Appendix. Baxter factorisation for a direct correlation function of finite range

A.1 Premises and conventions

A homogeneous, isotropic fluid has number density ρ > 0, pair distribution function g(r), total correlation function h(r) = g(r) − 1 and direct correlation function c(r). The derivation rests on three premises.

(P1) The Ornstein–Zernike equation h(r) = c(r) + ρ ∫ c(|r − r′|) h(r′) d³r′ holds, with r and r′ read as vectors inside the integral.

(P2) c(r) = 0 for r > R, and r c(r) is real and integrable on (0, R).

(P3) A(k) = 1 − ρĉ(k) > 0 for every real k, including k = 0.

The three-dimensional transform of a radial function is ĉ(k) = ∫ c(r) exp(i k·r) d³r = (4π/k) ∫₀^∞ r c(r) sin(kr) dr. For a function f on the real line, F[f](k) = ∫ f(x) exp(ikx) dx, taken over all x. A prime denotes a derivative, and a = 2πρ. In Fourier space P1 reads ĥ = ĉ + ρĉĥ, so that

[1 − ρĉ(k)] [1 + ρĥ(k)] = 1.   (A1)

By P3 this fixes ĥ = ĉ/(1 − ρĉ), and h denotes the function with this transform.

A.2 Reduction to one dimension

Define

S(r) = ∫_r^R t c(t) dt for 0 < r < R, S(r) = 0 for r > R.   (A2)

Since sin(kr)/k = ∫₀^r cos(kx) dx, exchanging the order of integration gives

ĉ(k) = 4π ∫₀^R r c(r) [∫₀^r cos(kx) dx] dr = 4π ∫₀^R S(x) cos(kx) dx.

The exchange is allowed because r c(r) is integrable and the range is finite. Extending S evenly to negative x turns this into

A(k) = 1 − a F[S(|x|)](k).   (A3)

S(|x|) is bounded, integrable and zero for |x| > R.

A.3 Factorisation

By the Riemann–Lebesgue lemma A(k) → 1 as |k| → ∞. With P3 and the continuity of A, the values of A lie in a closed interval of positive numbers, on which the logarithm is analytic. The Wiener–Lévy theorem then states that ln A = F[g₁] with g₁ integrable on the real line; no constant is added, because ln A → 0 at large |k|. As ln A is real and even, g₁ is real and even. Splitting the integral at x = 0 gives

ln A(k) = G(k) + G(−k), G(k) = ∫₀^∞ g₁(x) exp(ikx) dx.

Set Q(k) = exp G(k). Then

A(k) = Q(k) Q(−k).   (A4)

The exponential series of G is a series of repeated convolutions of a function that lives on (0, ∞). It converges in the integral norm, and each term again lives on (0, ∞). Hence there are real integrable functions q and p on (0, ∞) with

Q(k) = 1 − a ∫₀^∞ q(r) exp(ikr) dr,
1/Q(k) = exp[−G(k)] = 1 + ∫₀^∞ p(r) exp(ikr) dr.   (A5)

Both expressions are analytic for Im k > 0 and continuous for Im k ≥ 0, so Q has no zero there. Moreover Q(0) = exp G(0) > 0, because g₁ is real.

A.4 Range and smoothness of q

Write (A4) as Q(−k) = A(k)/Q(k) and compare the functions whose transforms stand on the two sides, at the point x = −r with r > 0. On the left this function is −a q(r). On the right, p contributes nothing by itself at negative x, and the remaining terms are −a S(r) − a ∫₀^∞ p(t) S(r + t) dt. Uniqueness of the Fourier transform gives

q(r) = S(r) + ∫₀^∞ p(t) S(r + t) dt, r > 0.   (A6)

For r > R both terms vanish, so q(r) = 0 there. This proves the finite range of the factor:

Q(k) = 1 − 2πρ ∫₀^R q(r) exp(ikr) dr.   (A7)

Equation (A6) also shows that q is bounded, since S is bounded and p is integrable. By P2, S is absolutely continuous on [0, ∞) with S′(r) = −r c(r). Equation (A6) passes this property to q. Therefore q′ exists almost everywhere, is integrable, and q(R) = 0.

A.5 The equation for c

Insert (A7) into (A4):

Q(k) Q(−k) = 1 − a ∫₀^R q(r) [exp(ikr) + exp(−ikr)] dr + a² ∫₀^R ∫₀^R q(t) q(s) exp[ik(t − s)] ds dt.

The part of the double integral with t − s = r > 0 has the weight ∫_r^R q(t) q(t − r) dt. Comparison with (A3) at x = r gives

S(r) = q(r) − a ∫_r^R q(t) q(t − r) dt, 0 < r < R.   (A8)

With s = t − r the integral becomes ∫₀^{R−r} q(s) q(s + r) ds. In its derivative the moving upper limit contributes −q(R − r) q(R) = 0, and the integrand contributes ∫₀^{R−r} q(s) q′(s + r) ds. Since S′ = −r c,

r c(r) = −q′(r) + 2πρ ∫_r^R q′(t) q(t − r) dt, 0 < r < R.   (A9)

A.6 The equation for h

From (A1) and (A4), 1 + ρĥ(k) = 1/[Q(k) Q(−k)]. By (A5) this is 1 plus the transform of an integrable even function, which is written a J(|x|):

1 + ρĥ(k) = 1 + a F[J(|x|)](k).

Multiplying by A(k) and using (A3) and (A1) gives

J(|x|) = S(|x|) + a ∫ S(|x − z|) J(|z|) dz,

with z running over the real line. The boundedness of S makes J bounded. The absolute continuity of S(|x|), whose derivative is integrable, passes to J. An integrable J with an integrable derivative tends to zero at infinity. The exchange of integrations in A.2, now applied to J, therefore identifies

J(r) = ∫_r^∞ t h(t) dt, J′(r) = −r h(r).   (A10)

Next write Q(k) [1 + ρĥ(k)] = 1/Q(−k). By (A5) the right side is 1 plus the transform of a function that vanishes for x > 0. The left side must share this property. At x = r > 0 this means −a q(r) + a J(r) − a² ∫₀^R q(t) J(|r − t|) dt = 0, or

J(r) = q(r) + a ∫₀^R q(t) J(|r − t|) dt, r > 0.   (A11)

The derivative of J(|r − t|) with respect to r is sign(r − t) J′(|r − t|) = −(r − t) h(|r − t|). Differentiating (A11) and changing the sign gives

r h(r) = −q′(r) + 2πρ ∫₀^R q(t) (r − t) h(|r − t|) dt, r > 0,   (A12)

with q′(r) = 0 for r > R. Equations (A9) and (A12) hold for almost every r in their ranges.

A.7 Closing the problem on 0 < r < R

For r and t both in (0, R), |r − t| < R. On this interval (A9) and (A12) therefore contain the values of h, c and q on (0, R) and no others. One closure relation between h and c on (0, R) completes a set of three equations for three functions. Values of h beyond R follow from (A12) afterwards.

A function q found in this way still has to be shown to belong to a solution. A sufficient condition is that q is real and bounded on (0, R) and that

K = a ∫₀^R |q(r)| dr < 1.   (A13)

Let J* be a bounded function on (0, R) that satisfies (A11) there with this q. For r > R, (A11) is a Volterra equation of the second kind with a bounded kernel, so it continues J* uniquely to all r. If M is the supremum of |J*| on (0, X), (A11) gives M ≤ sup|q| + K M, hence M ≤ sup|q|/(1 − K) for every X, and J* is bounded.

On the other side, |Q(k) − 1| ≤ K < 1 for Im k ≥ 0. Thus A(k) = Q(k) Q(−k) = |Q(k)|² > 0 for real k, and 1/Q is given by a geometric series of convolutions on (0, ∞). Define S by (A8) and J by 1/A = 1 + a F[J(|x|)]. The steps of A.6 show that J is bounded and satisfies (A11). The difference D = J − J* is bounded and obeys sup|D| ≤ K sup|D|, so D = 0. The prescribed function is then the Ornstein–Zernike solution.

Equations (A3) to (A8), (A11) and this converse use the boundedness and finite range of S, and not its continuity. They therefore remain valid if r c(r) contains a surface term proportional to δ(r − R), which makes S and q jump to zero at R. The integrated equations (A8) and (A11) then replace (A9) and (A12), and P2 is relaxed to this extent.

A.8 Illustration: adhesive silica colloids with a narrow well

Consider a model planarisation slurry of adhesive silica colloids at T = 300 K and volume fraction η = 0.1. The particles are hard spheres of assumed diameter σ = 100 nm. Outside the core the pair potential u is a square well of assumed width w = 1 nm and assumed depth ε = 80 meV, and it is zero beyond the well.

The Percus–Yevick closure is c = g − y with y = g exp(u/k_BT), so c vanishes where u = 0. The narrow well is represented by a surface term at contact. In the integral of r g(r) over the well, r is set to σ and y to its value g(σ⁺) just outside, which gives the weight σ w exp(ε/k_BT) g(σ⁺). With

τ = σ exp(−ε/k_BT)/(12w), λ = g(σ⁺)/τ,

this weight equals λσ²/12. The model thus has R = σ, c = 0 for r > σ, h = −1 for r < σ, and the surface term (λσ²/12) δ(r − σ) in r h(r), assigned to the inner side of contact.

From here on lengths are in units of σ, so that η = πρ/6 and a = 12η. For r < 1, J′ = r and J(r) = J₀ + r²/2, with J₀ constant. Put α = 1 − a ∫₀¹ q dt, β = a ∫₀¹ t q dt and m₂ = a ∫₀¹ t² q dt. Equation (A11) gives

q(r) = α(J₀ + r²/2) + βr − m₂/2, 0 < r < 1.

The convolution in (A11) is continuous at r = 1, so the jump of q there equals that of J, and q(1⁻) = λ/12. Hence

q(r) = (α/2)(r² − 1) + β(r − 1) + λ/12.   (A14)

The two moments needed are

∫₀¹ q dr = −α/3 − β/2 + λ/12,
∫₀¹ r q dr = −α/8 − β/6 + λ/24.

Inserting them in the definitions of α and β gives

(1 − 4η)α − 6ηβ = 1 − ηλ,
(3η/2)α + (1 + 2η)β = ηλ/2.

The determinant is (1 − 4η)(1 + 2η) + 9η² = (1 − η)², and the solution is

α = [1 + 2η − ηλ(1 − η)]/(1 − η)²,
β = [−3η + ηλ(1 − η)]/[2(1 − η)²].   (A15)

The contact value fixes λ. For 1 < r < 2, (A11) reads J(r) = a ∫₀¹ q(t) J(r − t) dt. Its integrand jumps at t = r − 1, where J falls by λ/12 as its argument passes 1 from below. Differentiation and the limit r → 1⁺ give

−h(1⁺) = a ∫₀¹ q(t)(1 − t) dt − ηλ q(0) = 1 − α − β − ηλ q(0).

With q(0) = λ/12 − α/2 − β and α/2 + β = 1/[2(1 − η)], the result is

g(1⁺) = α + β + ηλ q(0) = (1 + η/2)/(1 − η)² − ηλ/(1 − η) + ηλ²/12.   (A16)

Differentiating (A8) at r → 1⁻, with the jump of q kept, gives −c(1⁻) = α + β + ηλ q(0) as well. Since g(1⁻) = 0 apart from the surface term, g − c is continuous at contact, as the single value of y in the closure requires.

Setting (A16) equal to λτ gives a quadratic equation with the roots

λ = (6/η) {b ∓ √[b² − η(1 + η/2)/(3(1 − η)²)]}, b = τ + η/(1 − η).   (A17)

For the stated inputs τ = 0.377, and the roots are λ = 2.79 and λ = 55.8. By (A7), α = Q(0), which A.3 requires to be positive. The larger root gives α = −4.72 and is excluded. The smaller root gives α = 1.17 and β = −0.0304, and the bound in (A13) is K = 0.233, which is below 1. With J₀ = [q(0) + m₂/2]/α, the function J₀ + r²/2 satisfies (A11) on (0, 1). The converse in A.7 then confirms that this q yields h = −1 inside the core.

Two quantities follow. The surface term gives the mean number of particles in contact with a given one, 4πρλ/12 = 2ηλ = 0.557. The structure factor at zero wavevector is

1 + ρĥ(0) = 1/Q(0)² = 1/α² = 0.728.

For hard spheres without adhesion, λ = 0 and (A15) gives (1 − η)⁴/(1 + 2η)² = 0.456 at the same volume fraction. In this model the narrow well therefore raises the structure factor at zero wavevector by a factor of 1.60.

How sensitive is this increase to the depth of the well? The figure shows 1/α² as a function of ε for T = 300 K, η = 0.1, σ = 100 nm and w = 1 nm, with the hard-sphere value for comparison. For shallow wells the structure factor at zero wavevector stays close to the hard-sphere value, and it rises ever more steeply as the well deepens.

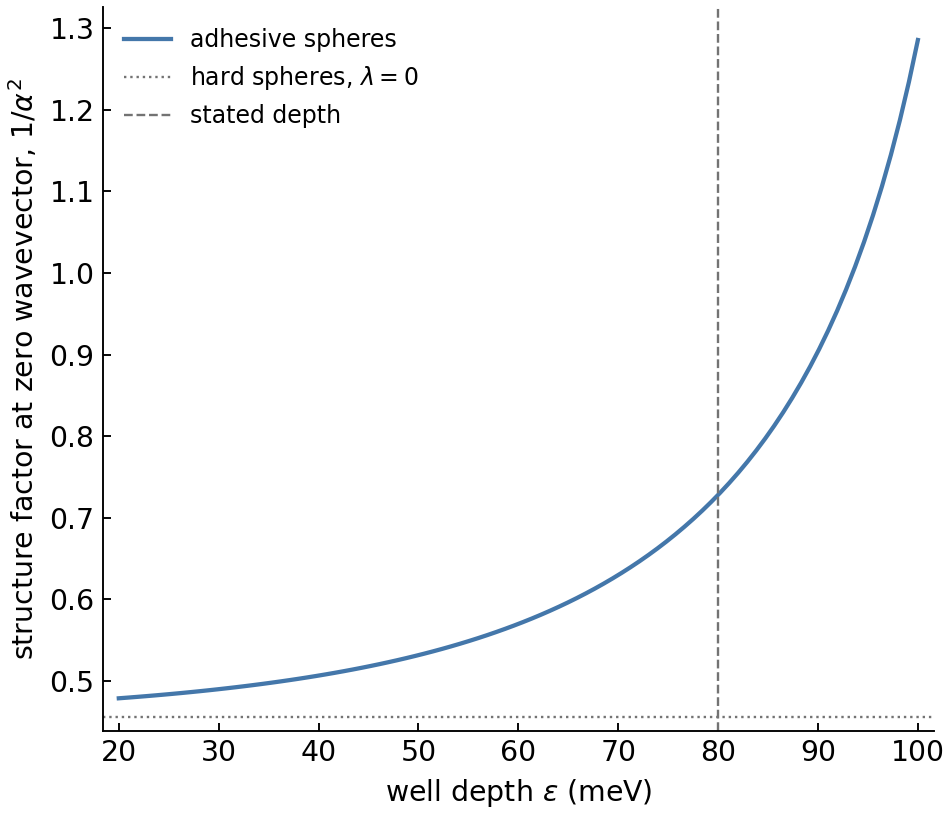

